# Minimum-step stochastic reconfiguration with real parameters: solution key

## Problem

A ring of $N$ = 40 spins has the transverse-field Ising Hamiltonian

$$H=-J\sum_{j=1}^{N}\sigma^z_j\sigma^z_{j+1}-h\sum_{j=1}^{N}\sigma^x_j ,$$

with $J>0$, $h/J$ = 1 and site $N+1$ identified with site 1. A configuration $\sigma$ lists the eigenvalues $\sigma_j=\pm1$ of $\sigma^z_j$. The trial state is a restricted Boltzmann machine without biases and with two groups of $N$ hidden units, one for the modulus and one for the phase. Each hidden unit couples to two neighbouring spins. With the hidden units summed out and a constant dropped,

$$\ln\psi(\sigma)=\sum_j\ln\cosh(u_j\sigma_j+u'_j\sigma_{j+1})+i\sum_j\ln\cosh(v_j\sigma_j+v'_j\sigma_{j+1}).$$

The $P=4N$ = 160 parameters $\theta=(u_j,u'_j,v_j,v'_j)$ are **real**. The current point is uniform, $u_j=u'_j=u$ and $v_j=v'_j=v$, with the assumed model values $u$ = 0.4 and $v$ = 0.2.

A prescribed batch of $N_s$ = 8 equally weighted configurations takes the place of a Monte Carlo sample. In configuration $\sigma^{(n)}$, $n=0,\dots,N_s-1$, the spins at the sites $4k-2$ with $k=1,\dots,n$ point down and all others point up. The numerical results belong to this model point and this batch.

Let $\Gamma_k=\partial\ln\psi/\partial\theta_k$, let $E_L=(H\psi)/\psi$ be the local energy, and let a bar denote the batch mean. The centred and scaled Jacobian and residual are

$$O_{nk}=\frac{\Gamma_k(\sigma^{(n)})-\bar\Gamma_k}{\sqrt{N_s}},\qquad e_n=-\tau\,\frac{E_L(\sigma^{(n)})-\bar E_L}{\sqrt{N_s}} .$$

To first order, a parameter step changes $\ln\psi$ by $\sum_k\Gamma_k\,\delta\theta_k$, and an imaginary-time step $\tau$ changes it by $-\tau E_L$. Centring removes a constant, which affects the norm and the global phase but not the physical state. Stochastic reconfiguration matches the two changes by minimising

$$L(\delta\theta)=\lVert O\,\delta\theta-e\rVert^2+\lambda\lVert\delta\theta\rVert^2,\qquad\lambda>0, \tag{1}$$

where the norms are Euclidean.

**Question.** Find the minimising step from a linear system whose size is set by $N_s$ instead of $P$. Evaluate it for $\tau J$ = 0.01, in the limit $\lambda\to0^+$ and at $\lambda$ = 0.001.

**Notation.** $T$ as a superscript is the transpose, $\dagger$ the conjugate transpose and $+$ the Moore–Penrose pseudoinverse. The subscripts $R$ and $I$ denote real and imaginary parts.

## 1. The Jacobian and the residual

The results of this section are correct and are used in both the wrong and the mended solution.

**Jacobian.** Put $b_j=(1+\sigma_j\sigma_{j+1})/2$, which is 1 on a parallel bond and 0 on a broken one. At the uniform point

$$\frac{\partial\ln\psi}{\partial u_j}=\sigma_j\tanh\big[u(\sigma_j+\sigma_{j+1})\big]=t_u b_j,\qquad\frac{\partial\ln\psi}{\partial v_j}=i\,t_v b_j ,$$

with $t_u=\tanh2u$ = 0.664 and $t_v=\tanh2v$ = 0.380. The primed parameters have the same derivatives. Let $B$ be the real $N_s\times N$ matrix with entries $[b_j(\sigma^{(n)})-\bar b_j]/\sqrt{N_s}$. Then

$$O=\begin{pmatrix}t_uB&t_uB&it_vB&it_vB\end{pmatrix}. \tag{2}$$

We write $G=BB^T$ and

$$t^2=t_u^2+t_v^2,\qquad p_u=\frac{t_u^2}{t^2},\qquad p_v=\frac{t_v^2}{t^2},\qquad p_u+p_v=1 .$$

Configurations $n$ and $m$ share $N-2\max(n,m)=N-n-m-|n-m|$ parallel bonds. The centring matrix $C_{nm}=\delta_{nm}-1/N_s$, applied on both sides, removes the terms $N-n-m$. Hence $G=-C\Delta C/N_s$ with $\Delta_{nm}=|n-m|$.

**Residual.** A configuration with $W$ broken bonds has $\psi=z^{N-W}$, where $z=\cosh(2u)\exp(i\ln\cosh2v)$. Configuration $n$ has $W=2n$. Flipping one of its $n$ down spins multiplies $\psi$ by $z^2$. Flipping one of their $2n$ neighbours leaves $\psi$ unchanged, and flipping one of the other $N-3n$ spins multiplies it by $z^{-2}$. Therefore

$$E_L(\sigma^{(n)})=-J(N-4n)-h\big[nz^2+2n+(N-3n)z^{-2}\big].$$

This is linear in $n$, with slope $\kappa=4J-h(z^2+2-3z^{-2})$, so that

$$e=-\tau\kappa\,d,\qquad d_n=\frac{n-\bar n}{\sqrt{N_s}},\qquad\lVert d\rVert^2=\frac{N_s^2-1}{12}. \tag{3}$$

The parts of the slope are $\kappa_R/J$ = 1.89 and $\kappa_I/J$ = −0.538.

**The vector $B^+d$.** Call a bond active if it is broken somewhere in the batch, and let $\chi_j$ be 1 on the $2(N_s-1)$ active bonds and 0 elsewhere. Configuration $n$ breaks $2n$ active bonds, so $B\chi=-2d$.

The difference of rows $n$ and $n-1$ of $B$ is a constant multiple of the indicator of the two bonds at site $4n-2$. These $N_s-1$ differences have disjoint supports, and the rows of $B$ sum to zero, so $B$ has rank $N_s-1$. The sum of the differences is proportional to $\chi$, which therefore lies in the row space of $B$. The solution of a consistent linear system that lies in the row space is the pseudoinverse solution:

$$B^+d=-\chi/2 . \tag{4}$$

## 2. Wrong attempt

**This attempt is wrong, and its answer (W4) is not the minimiser of (1).** Its step is marked with a cross.

*Line 1.* "Equation (1) is a regularised least-squares problem with a complex matrix, so its normal equations are"

$$(O^\dagger O+\lambda I)\,\zeta=O^\dagger e . \tag{W1}$$

*Line 2.* "The push-through identity turns this into a system of size $N_s$:"

$$\zeta=O^\dagger(OO^\dagger+\lambda I)^{-1}e . \tag{W2}$$

*Line 3.* "By (2), $OO^\dagger=2t^2G$. The primed blocks equal the unprimed ones, and"

$$\zeta_u=t_uB^T(2t^2G+\lambda I)^{-1}e,\qquad\zeta_v=-it_vB^T(2t^2G+\lambda I)^{-1}e . \tag{W3}$$

*Line 4.* "As $\lambda\to0^+$, $B^T(2t^2G+\lambda I)^{-1}$ tends to $B^+/(2t^2)$. Equations (3) and (4) give $\zeta_u=\tau\kappa t_u\chi/(4t^2)$ and $\zeta_v=-i\tau\kappa t_v\chi/(4t^2)$. The parameters are real, so we keep the real part, $\delta\theta^\times=\zeta_R$:"

$$\delta u^\times=\frac{\tau\kappa_Rt_u}{4t^2}\,\chi,\qquad\delta v^\times=\frac{\tau\kappa_It_v}{4t^2}\,\chi . \tag{W4}$$

The **wrong answer** on each active bond is $\delta u^\times$ = 0.00536 and $\delta v^\times$ = −8.73 × 10⁻⁴.

## 3. The symptom

**The solver returns a complex step for real parameters.** In the limit $\lambda\to0^+$, the part discarded in line 4 compares with the part kept as

$$\frac{\lVert\zeta_I\rVert}{\lVert\zeta_R\rVert}=\sqrt{\frac{t_u^2\kappa_I^2+t_v^2\kappa_R^2}{t_u^2\kappa_R^2+t_v^2\kappa_I^2}} .$$

The ratio is 0.631. It does not contain $\tau$, so a shorter time step does not reduce it.

**The step that is applied does not fit the target.** Inserting the limits from line 4 into (2) and using $B\chi=-2d$ gives $O\zeta=e$. A residual computed from $\zeta$ therefore vanishes and hides the error. The real step gives instead

$$O\,\delta\theta^\times=p_ue_R+ip_ve_I,\qquad O\,\delta\theta^\times-e=-(p_ve_R+ip_ue_I). \tag{5}$$

Its relative residual is $\sqrt{p_v^2\kappa_R^2+p_u^2\kappa_I^2}\,/\,|\kappa|$ = 0.314.

**The residual is not orthogonal to the fitted change.** This test needs no knowledge of the right answer. If a real $\delta\theta$ minimises $\lVert O\,\delta\theta-e\rVert^2$, the derivative of $\lVert aO\,\delta\theta-e\rVert^2$ with respect to a real factor $a$ vanishes at $a=1$. That requires

$$\mathrm{Re}\big[(O\,\delta\theta)^\dagger(O\,\delta\theta-e)\big]=0 .$$

For the step (W4), equation (5) makes the left side $-p_up_v\lVert e\rVert^2$, with $p_up_v$ = 0.186. The derivative is negative, so a slightly longer step fits better and (W4) is not a minimiser.

## 4. The faulty line

The fault is in **line 1**. A variation $\eta$ of the step changes (1), to first order, by

$$\delta L=2\,\mathrm{Re}\big\{\eta^\dagger\big[(O^\dagger O+\lambda I)\,\delta\theta-O^\dagger e\big]\big\}.$$

If $\eta$ may be any complex vector, the whole square bracket must vanish, which is (W1). Here $\eta$ is real, and the condition is that the *real part* of the bracket vanish. Write

$$O^\dagger O=S+i\Omega,\qquad S=O_R^TO_R+O_I^TO_I,\qquad\Omega=O_R^TO_I-O_I^TO_R .$$

The correct line 1 is

$$(S+\lambda I)\,\delta\theta=f,\qquad f=\mathrm{Re}(O^\dagger e)=O_R^Te_R+O_I^Te_I . \tag{6}$$

Lines 2 and 3 are valid algebra for the complex problem (W1). Taking the real part in line 4 does not convert its solution into that of (6). The real part of (W1) reads $(S+\lambda I)\zeta_R-\Omega\zeta_I=f$, and subtraction of (6) gives

$$\delta\theta^\times-\delta\theta=(S+\lambda I)^{-1}\,\Omega\,\zeta_I . \tag{7}$$

The attempt thus gives the right step if and only if $\Omega\zeta_I=0$. If $O$ is real, then $\Omega=0$ and the two steps coincide. For the Jacobian (2), the blocks of $\Omega$ that join modulus and phase parameters are $\pm t_ut_vB^TB$, which do not vanish.

By (2), an imaginary $\delta u$ would change the phase and an imaginary $\delta v$ would change the modulus. The complex solution uses both to supply the part $p_ve_R+ip_ue_I$ of the target. Line 4 deletes that part, which is the deficit in (5).

## 5. Mended derivation

**Step 1: stack.** For real $\delta\theta$,

$$\lVert O\,\delta\theta-e\rVert^2=\lVert O_R\,\delta\theta-e_R\rVert^2+\lVert O_I\,\delta\theta-e_I\rVert^2 .$$

Each configuration supplies two real equations. Define the real $2N_s\times P$ matrix and the real vector

$$X=\begin{pmatrix}O_R\\O_I\end{pmatrix},\qquad y=\begin{pmatrix}e_R\\e_I\end{pmatrix}.$$

Then $L=\lVert X\delta\theta-y\rVert^2+\lambda\lVert\delta\theta\rVert^2$, $S=X^TX$ and $f=X^Ty$. Since $S+\lambda I$ is positive definite, (6) has one solution, and it is the minimum of $L$.

**Step 2: push through.** For any matrix $M$, multiplying out shows that

$$(M^\dagger M+\lambda I)\,M^\dagger=M^\dagger\,(MM^\dagger+\lambda I).$$

Both brackets are positive definite for $\lambda>0$. Multiplying by the inverse of the first from the left and by the inverse of the second from the right gives the push-through identity. With $M=X$ the result is

$$\boxed{\;\delta\theta=(X^TX+\lambda I_P)^{-1}X^Ty=X^T(XX^T+\lambda I_{2N_s})^{-1}y\;} \tag{8}$$

This step is real by construction. If $O$ and $e$ are themselves real, the lower blocks of $X$ and $y$ vanish, and (8) reduces to

$$(O^TO+\lambda I_P)^{-1}O^Te=O^T(OO^T+\lambda I_{N_s})^{-1}e .$$

**Step 3: take the limit.** Let $X=\sum_as_a\,\ell_ar_a^T$ be the singular value decomposition, with $s_a>0$ and orthonormal sets $\ell_a$ and $r_a$. Equation (8) becomes

$$\delta\theta=\sum_a\frac{s_a}{s_a^2+\lambda}\,(\ell_a^Ty)\,r_a\;\longrightarrow\;\sum_a\frac{\ell_a^Ty}{s_a}\,r_a=X^+y\qquad(\lambda\to0^+).$$

Any real step can be written as $\sum_ac_ar_a+\delta\theta_\perp$ with $X\delta\theta_\perp=0$. Its squared residual is $\sum_a(s_ac_a-\ell_a^Ty)^2$ plus a term independent of the step. The least-squares solutions therefore have $c_a=\ell_a^Ty/s_a$ and arbitrary $\delta\theta_\perp$. The shortest has $\delta\theta_\perp=0$, so the limit is the minimum-norm least-squares solution: the minimum step. The same decomposition applied to $B$ proves the limit used in line 4.

**Step 4: count the rank.** Centring makes the rows of $O_R$ sum to zero, and likewise the rows of $O_I$. Each block has rank at most $N_s-1$, so

$$\operatorname{rank}S=\operatorname{rank}X\le\min\big(P,\,2N_s-2\big).$$

For a real Jacobian the bound sharpens to $\operatorname{rank}S\le N_s-1$. The two row relations also make $XX^T$ singular. At $\lambda=0$ its inverse in (8) must be replaced by the pseudoinverse.

**Step 5: count the cost.** With dense matrices, forming $XX^T$ takes $\mathcal O(N_s^2P)$ operations, solving the system takes $\mathcal O(N_s^3)$, and applying $X^T$ takes $\mathcal O(N_sP)$. For $N_s\le P$ the total is $\mathcal O(N_s^2P)$. The parameter-space form takes $\mathcal O(N_sP^2)$ to build $S$ and $\mathcal O(P^3)$ to factorise it. Stacking doubles the dimension of the small system and leaves its scaling unchanged. Here that dimension is 16, against 160 in parameter space.

**Step 6: evaluate for the chain.** From (2),

$$X=\begin{pmatrix}t_uB&t_uB&0&0\\0&0&t_vB&t_vB\end{pmatrix},\qquad XX^T=\begin{pmatrix}2t_u^2G&0\\0&2t_v^2G\end{pmatrix}.$$

The rank of $S$ is $2(N_s-1)$ = 14, which attains the bound of step 4. The matrix $O^\dagger O$ of the wrong attempt has the rank of $G$, which is 7. Equation (8) gives $\delta u'=\delta u$, $\delta v'=\delta v$ and

$$\delta u=t_uB^T(2t_u^2G+\lambda I)^{-1}e_R,\qquad\delta v=t_vB^T(2t_v^2G+\lambda I)^{-1}e_I . \tag{9}$$

In the limit $\lambda\to0^+$, equations (3) and (4) yield

$$\boxed{\;\delta u=\frac{\tau\kappa_R}{4t_u}\,\chi,\qquad\delta v=\frac{\tau\kappa_I}{4t_v}\,\chi\;} \tag{10}$$

As a check, $O\,\delta\theta=2t_uB\,\delta u+2it_vB\,\delta v=-\tau(\kappa_R+i\kappa_I)\,d=e$. The real step (10) fits the target with zero residual and so passes the orthogonality test of Section 3.

## 6. Size of the error

**The two factors.** The real part of (W3) is

$$\delta u^\times=t_uB^T(2t^2G+\lambda I)^{-1}e_R,\qquad\delta v^\times=t_vB^T(2t^2G+\lambda I)^{-1}e_I . \tag{11}$$

Compared with (9), each block has the sum $t^2$ in place of its own $t_u^2$ or $t_v^2$. Along a singular direction of $B$ belonging to an eigenvalue $\gamma>0$ of $G$, the modulus step is therefore multiplied by

$$\frac{2t_u^2\gamma+\lambda}{2t^2\gamma+\lambda},$$

which lies between $p_u$ and 1. The phase step is multiplied by the same expression with $t_v$ in the numerator. As $\lambda\to0^+$ the dependence on $\gamma$ drops out:

$$\delta u^\times=p_u\,\delta u,\qquad\delta v^\times=p_v\,\delta v . \tag{12}$$

The wrong attempt delivers 75.3 % of the modulus step and 24.7 % of the phase step. Because $p_u+p_v=1$, at least one of the two steps loses half its length or more, whatever the nonzero values of $u$ and $v$.

As $v$ grows, the wrong attempt delivers more of the phase step and correspondingly less of the modulus step. The figure shows the fractions $p_u$ and $p_v$ against $v$, together with the relative residual of the wrong step, for $u$ = 0.4, $h/J$ = 1 and $\lambda\to0^+$. The residual lies between the two fractions, and all three curves meet at 1/2 for $v=u$, where the wrong step is exactly half the mended one.

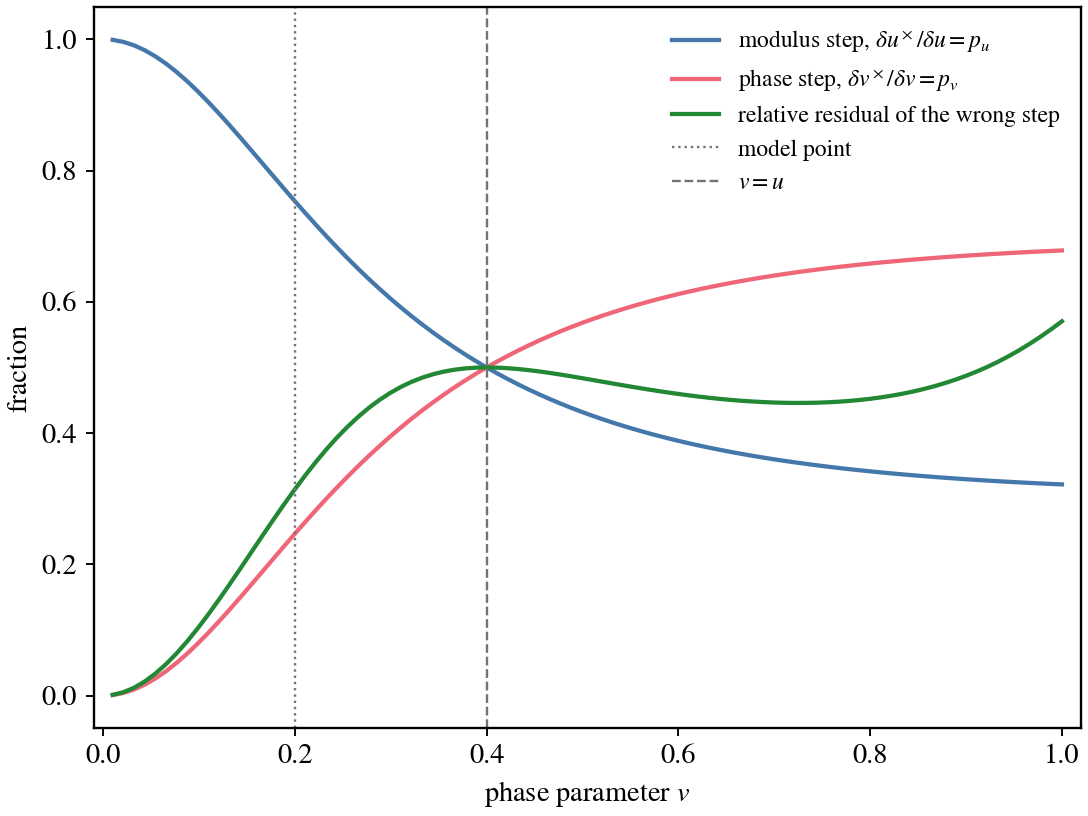

Equations (2), (9) and (11) use the uniform parameter point but no property of the batch. Relation (12) therefore also holds for a batch of any size drawn from $|\psi|^2$, and more samples do not remove the error.

**Effect on the energy.** For real parameters the energy gradient is $2\,\mathrm{Re}\langle(E_L-\langle E_L\rangle)^*(\Gamma_k-\langle\Gamma_k\rangle)\rangle$, with averages over $|\psi|^2$. With batch means in their place it equals $-2f_k/\tau$, and the first-order batch estimate of the energy change is $\delta E=-(2/\tau)\,y^TX\delta\theta$. For $\lambda\to0^+$, equations (3) and (5) give

$$\delta E=-2\tau|\kappa|^2\lVert d\rVert^2,\qquad\delta E^\times=-2\tau\,(p_u\kappa_R^2+p_v\kappa_I^2)\,\lVert d\rVert^2 .$$

| Quantity for $\lambda\to0^+$ | Wrong, (W4) | Mended, (10) |
|---|---|---|
| $\delta u$ on an active bond | 0.00536 | 0.00711 |
| $\delta v$ on an active bond | −8.73 × 10⁻⁴ | −0.00354 |
| Relative residual | 0.314 | 0 |
| $\delta E/J$ | −0.290 | −0.405 |

Both energy estimates are negative, so their sign does not reveal the fault. The wrong step achieves 71.5 % of the mended decrease.

**Length and direction.** Let $\varphi$ be the angle between $\delta\theta^\times$ and $\delta\theta$ in parameter space. The first column of values below follows from (W4) and (10), the second from (9) and (11).

| Measure | $\lambda\to0^+$ | $\lambda$ = 0.001 |
|---|---|---|
| Length of the mended step, $\lVert\delta\theta\rVert$ | 0.0421 | 0.0420 |
| $\lVert\delta u^\times\rVert/\lVert\delta u\rVert$ | 0.753 | 0.754 |
| $\lVert\delta v^\times\rVert/\lVert\delta v\rVert$ | 0.247 | 0.247 |
| $\lVert\delta\theta^\times-\delta\theta\rVert/\lVert\delta\theta\rVert$ | 0.402 | 0.401 |
| $\varphi$ in degrees | 17.2 | 17.1 |

A change of $\tau$ rescales the wrong step without turning it. The best rescaling projects $\delta\theta$ onto the line of $\delta\theta^\times$ and leaves the relative error $\sin\varphi$. For $\lambda\to0^+$ this is 29.6 %, so no choice of time step repairs the attempt.

**The same fault with complex weights.** Suppose instead that the machine depends holomorphically on complex weights $w$, with centred and scaled Jacobian $A$. The step $\delta w$ is then a free complex vector, and the complex formula $\delta w=A^\dagger(AA^\dagger+\lambda I)^{-1}e$ does minimise the cost.

If $w_R$ and $w_I$ are listed as separate real parameters, their Jacobian is $O=(A\;\;iA)$. Equation (8) minimises the same cost and returns the same $\delta w$. The unstacked formula (W2) has $OO^\dagger=2AA^\dagger$, and its real part, reassembled into complex weights, is

$$\delta w^\times(\lambda)=A^\dagger(2AA^\dagger+\lambda I)^{-1}e=\tfrac12\,\delta w(\lambda/2).$$

For such a machine the unstacked formula gives half of the minimum step as $\lambda\to0^+$.